# Vertical connection count from Rent's rule

## Statement

Let a circuit of $G$ gates be split into two equal halves, one on each of two bonded tiers. If its blocks of $g$ gates have $T(g)=k\,g^{p}$ terminals and its nets have two ends, then

$$X=\frac{k}{2}\,G^{p}\left(2^{1-p}-1\right)$$

nets join the two tiers. If each gets its own cell of a square grid in a tier of area $S$, the pitch $a$ obeys

$$a\le a_X=\sqrt{S/X}.$$

The premises are these.

1. The terminal law holds for the whole circuit and for both halves, with $k>0$ and $0\le p\le 1$. Where the net total is used, it holds for all blocks of repeated halving, down to one gate.
2. A net joins either two gates or one gate and the outside. A terminal of a block is a net that crosses its boundary.
3. Each tier reaches the outside without using the interface between the tiers.
4. A connection occupies a cell of area $a^2$ inside the tier and displaces no gates.

If $X$ is not an integer, $T$ and $X$ are read as means over circuits, and a layout for the mean count provides at least $\lceil X\rceil$ connections.

If premise 3 is replaced by outside access through one tier alone, the interface carries

$$V=k\left(\frac G2\right)^{p}$$

connections, and the pitch bound becomes $a_V=\sqrt{S/V}$.

Below, $q=1-p$ and $\ln$ is the natural logarithm. The limits are:

| Regime | Count $X$ with its leading correction |
|---|---|
| $p\to 0$ | $\frac{k}{2}\left[1+p\ln\frac{G}{4}+\dots\right]$ |
| $p\to 1$ | $\frac{kG}{2}\,q\ln 2\left[1-q\ln\frac{G}{\sqrt2}+\dots\right]$ |
| smallest circuit, $G=2$ | $k\left(1-2^{-q}\right)$ |
| any $G$ at fixed $p$ | proportional to $G^{p}$, without correction |
| any $k$ | proportional to $k$, without correction |

For $G>4$ the count has one maximum between the two limits of $p$. It lies at

$$p_*=1+\frac{\ln(1-\varepsilon)}{\ln 2},\qquad \varepsilon=\frac{\ln 2}{\ln G},$$

and its height is

$$X_*=\frac{kG}{2}\,\varepsilon\,(1-\varepsilon)^{1/\varepsilon-1}.$$

## Proof of the count

Each half has $G/2$ gates and therefore $k(G/2)^p$ terminals. Add the terminals of both halves. A net between the halves is counted twice, once at each boundary. A net from a gate to the outside is counted once. The second kind numbers $kG^p$, the terminals of the whole circuit. Hence

$$2k\left(\frac G2\right)^p=2X+kG^p .$$

Since $2(G/2)^p=2^{1-p}G^p$, solving for $X$ gives the stated count.

Each half has $X$ terminals that lead to the other half. Its remaining terminals number

$$k\left(\frac G2\right)^p-X=\frac{k}{2}G^p ,$$

so the outside nets are shared equally. With outside access through one tier, the other tier must send these across the interface too. The sum is $V=X+\frac k2G^p=k(G/2)^p$, as stated.

An open chain gives a direct check. Every block of consecutive gates has two terminals, so $k=2$ and $p=0$. The formula gives $X=1$, which is the one link cut at the middle.

## Proof of the pitch bound

The $X$ cells do not overlap and lie inside the tier, so $Xa^2\le S$. This is the stated bound.

For a square tier with cells aligned to its edges, $m$ cells per side suffice when $m^2\ge X$. The smallest such integer is $m=\lceil\sqrt X\rceil$, and the largest pitch that fits is

$$a_m=\frac{\sqrt S}{\lceil\sqrt X\rceil}.$$

Because $\lceil\sqrt X\rceil<\sqrt X+1$, the relative loss against the area bound satisfies

$$0\le 1-\frac{a_m}{a_X}<\frac{1}{\sqrt X+1}.$$

The loss thus tends to zero for large $X$. The bound on it reaches one half at $X=1$.

## Dimensional analysis

The quantities $X$, $G$, $k$ and $p$ are pure numbers. The terminal law contains no length, so no length can enter $X$. The pitch needs one length, supplied by $\sqrt S$:

$$\frac{a_X}{\sqrt S}=\left[\frac{2}{kG^p(2^q-1)}\right]^{1/2}.$$

At fixed circuit, $a_X$ grows as $S^{1/2}$ for small and large areas alike. At fixed area it falls as $k^{-1/2}$.

To compare circuits of different size, let each gate occupy an area $s$ and let the gates fill the tiers. Then $S=Gs/2$ and

$$a_X^2=\frac{s\,G^{q}}{k\,(2^{q}-1)},\qquad a_V^2=\frac{s}{k}\left(\frac G2\right)^{q}.$$

For $q>0$ both permitted pitches grow with circuit size, as $G^{q/2}$. The number of gates per tier rises faster than the number of nets between tiers. A given pitch $b$ of the bonding process enters through the single group $r=b^2/s$, the number of gate areas under one connection cell.

## Regimes of the exponent

**Small $p$.** Expand both factors of $X$ to first order:

$$G^p=1+p\ln G+\dots,\qquad 2^{1-p}-1=1-2p\ln2+\dots$$

Their product is $1+p\ln(G/4)+\dots$, which proves the first row of the table. With $S=Gs/2$ the permitted pitch follows from

$$a_X^2=\frac{sG}{k}\left[1-p\ln\frac G4+\dots\right].$$

For $G>4$ the first correction to $X$ equals the leading term at

$$p_1=\frac{1}{\ln(G/4)}.$$

This value defines the crossover out of the chain-like regime.

**$p$ near one.** In terms of $q$ the count is $X=\frac{kG}{2}G^{-q}(2^q-1)$, with

$$2^q-1=q\ln2\left(1+\frac{q\ln2}{2}+\dots\right),\qquad G^{-q}=1-q\ln G+\dots$$

The product gives the second row of the table, since $\ln G-\frac12\ln2=\ln(G/\sqrt2)$. The count vanishes at $p=1$: the outside terminals then use up all terminals of the halves. The permitted pitch diverges according to

$$a_X^2=\frac{s}{k\,q\ln2}\left[1+q\ln\frac{G}{\sqrt2}+\dots\right].$$

The correction reaches the size of the leading term at

$$q_1=\frac{1}{\ln(G/\sqrt2)}.$$

**The maximum.** The logarithmic slope at fixed $G$ and $k$ is

$$\frac{\partial\ln X}{\partial p}=\ln G-\frac{\ln2}{1-2^{-q}} .$$

As $p$ rises, $q$ falls and the subtracted term grows. The slope therefore decreases steadily and has at most one zero. At $p=0$ it equals $\ln(G/4)$, which is positive for $G>4$. It tends to minus infinity as $p\to1$. So there is one maximum, where $2^{-q}=1-\varepsilon$. This gives $p_*$.

At that point $2^q-1=\varepsilon/(1-\varepsilon)$ and $G^{-q}=(1-\varepsilon)^{1/\varepsilon}$. Inserting both yields $X_*$. For large $G$, $\varepsilon$ is small and

$$\left(\frac1\varepsilon-1\right)\ln(1-\varepsilon)=-1+\frac{\varepsilon}{2}+\dots,$$

so that

$$X_*=\frac{kG\ln2}{2e\ln G}\left[1+\frac{\ln2}{2\ln G}+\dots\right],\qquad 1-p_*=\frac{1}{\ln G}+\frac{\ln2}{2(\ln G)^2}+\dots$$

**Effect of one-sided access.** Dividing the two counts gives

$$\frac{V}{X}=\frac{1}{1-2^{-q}},\qquad \frac{a_V}{a_X}=\sqrt{1-2^{-q}} .$$

The ratio $V/X$ is 2 at $p=0$ and diverges as $1/(q\ln2)$ when $p\to1$. While $X$ passes through a maximum and returns to zero, $V$ rises with $p$ throughout for $G>2$. The place of the outside terminals thus decides how the count behaves near $p=1$.

## Regimes of circuit size

The count itself is a pure power of $G$. A crossover appears in the share of nets that cross between tiers. The gates have $kG$ terminals in all, and a net inside the circuit uses two of them. The number of such nets is therefore $\frac k2(G-G^p)$, and for $q>0$ the crossing share is

$$\phi=\frac{2^q-1}{G^q-1}.$$

For $G=2$ it is one: every internal net joins the two gates and crosses.

**Small $q\ln G$.** Expanding numerator and denominator to second order in $q$ gives

$$\phi=\frac{\ln2}{\ln G}\left[1-\frac q2\ln\frac G2+\dots\right].$$

The leading term is $1/\log_2G$. If $G$ is a power of two, this is an equal share for each level of repeated halving.

**Large $q\ln G$.** Here $G^{-q}$ is small, and the geometric series gives

$$\phi=(2^q-1)\,G^{-q}\left[1+G^{-q}+\dots\right].$$

The two regimes are separated by $q\ln G=1$, that is, by $G_1=e^{1/q}$.

## Crossovers set by a given pitch

Let the process provide pitch $b$. The area condition $Xb^2\le S$ with $S=Gs/2$ becomes

$$k\,G^{p}(2^q-1)\,r\le G .$$

For $0<q\le1$ it can be solved for either circuit parameter:

$$G\ge G_X=\left[k(2^q-1)r\right]^{1/q},\qquad k\le k_X=\frac{G^q}{r(2^q-1)} .$$

With one-sided access, $Vb^2\le S$ gives

$$G\ge G_V=2\,(kr)^{1/q}.$$

Small circuits are thus limited by pitch and large ones by gate area. For fixed $X$ and $b$, the same crossover in tier area is $S_X=Xb^2$.

In the exponent, the condition compares $X(p)$ with the capacity $C=S/b^2$. Since $X(p)$ has one maximum, a capacity between $X(0)$ and $X_*$ is exceeded inside one interval of $p$, with one end on each side of $p_*$. For one-sided access there is one threshold,

$$p_V=\frac{\ln(C/k)}{\ln(G/2)} ,$$

above which the capacity is exceeded.

## Numbers for an arithmetic block

The block has $G$ = 10000 gates and $p$ = 0.7. The model assumes $k$ = 4, a gate area $s$ = 1 µm² and a hybrid-bond pitch $b$ = 3 µm. The tier area is then 5000 µm². All results below are those of this model.

The whole block has 2524 outside terminals and each half has 1554 terminals. The balance gives $X$ = 292 connections between tiers, a share 0.0156 of the internal nets. The following table compares exponents at the same $G$, $k$ and $s$; its fourth row is the maximum of $X$.

| $p$ | $X$ | $V$ | $a_X$ (µm) | $a_V$ (µm) |
|---|---|---|---|---|
| 0 | 2 | 4 | 50 | 35.4 |
| 1/2 | 82.8 | 283 | 7.77 | 4.20 |
| 0.7 | 292 | 1550 | 4.14 | 1.79 |
| 0.887 | 576 | 7650 | 2.95 | 0.809 |

**Position among the regimes.** The crossovers in the exponent are $p_1$ = 0.128 and $q_1$ = 0.113. The block has $p>p_1$ and $q$ = 0.300 $>q_1$, so it lies between the two limiting regimes and needs the full formula. The crossover size is $G_1$ = 28.0, which is below the block's size. In the large-$G$ form of $\phi$, the leading correction is $G^{-q}$ = 0.0631.

**Sensitivity.** The logarithmic slope is 5.52. To first order, raising $p$ by one hundredth raises $X$ by 5.52 percent and lowers $a_X$ by 2.76 percent.

**Whole cells.** A square tier needs 18 cells per side. This reduces the permitted pitch from 4.14 µm to 3.93 µm, which still exceeds the assumed bond pitch.

**Crossovers at the assumed pitch.**

| Quantity | Crossover | Value in the block |
|---|---|---|
| $G$, each tier with its own outside access | 1170 | 10000 |
| $G$, outside access through one tier | 3.08 × 10⁵ | 10000 |
| $k$, each tier with its own outside access | 7.62 | 4 |
| $S$ in µm², each tier with its own outside access | 2630 | 5000 |

The area capacity is $C$ = 556 connections. With separate outside access it is exceeded for exponents between 0.854 and 0.915, and the block's exponent lies below this interval. With one-sided access the threshold is $p_V$ = 0.579, which the block's exponent exceeds.

The comparison of both counts with the capacity $C$ is plotted against $p$, at fixed $G$ = 10000, $k$ = 4, $s$ = 1 µm² and $b$ = 3 µm. The count $X$ only just rises above the capacity near its maximum and then falls steeply towards $p=1$, while $V$ crosses the capacity once and keeps rising. At the block's exponent the capacity lies between the two counts.

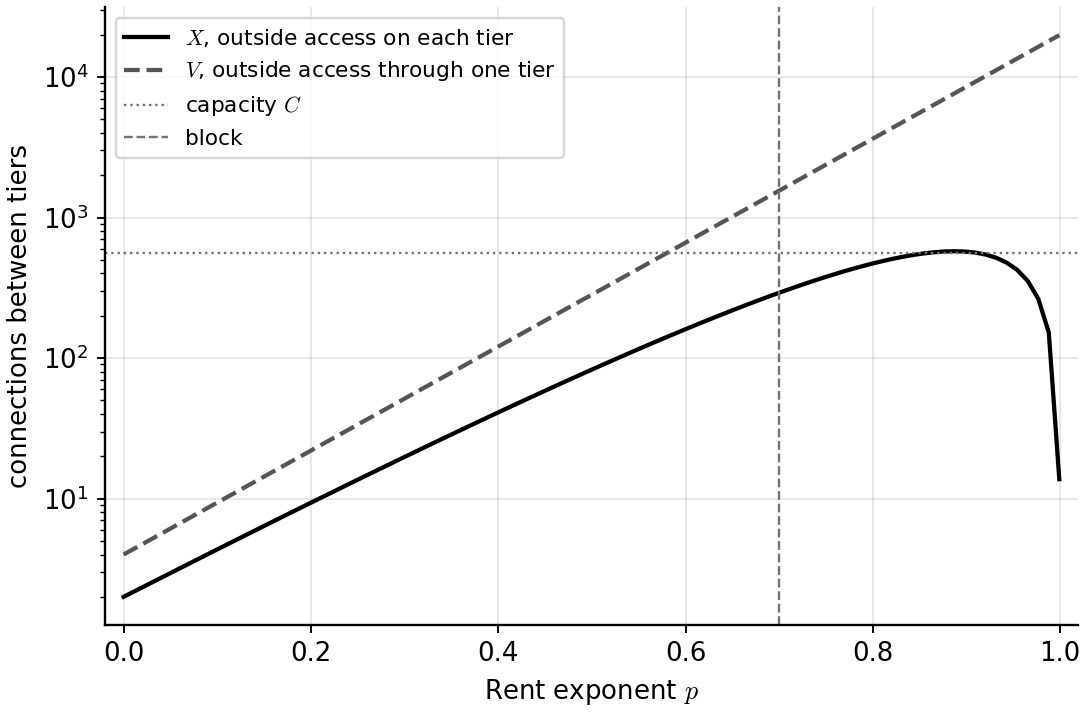

The assumed bond pitch therefore serves the block when each tier has its own outside access. It fails when all outside terminals lie on one tier, because the permitted pitch then drops to 1.79 µm.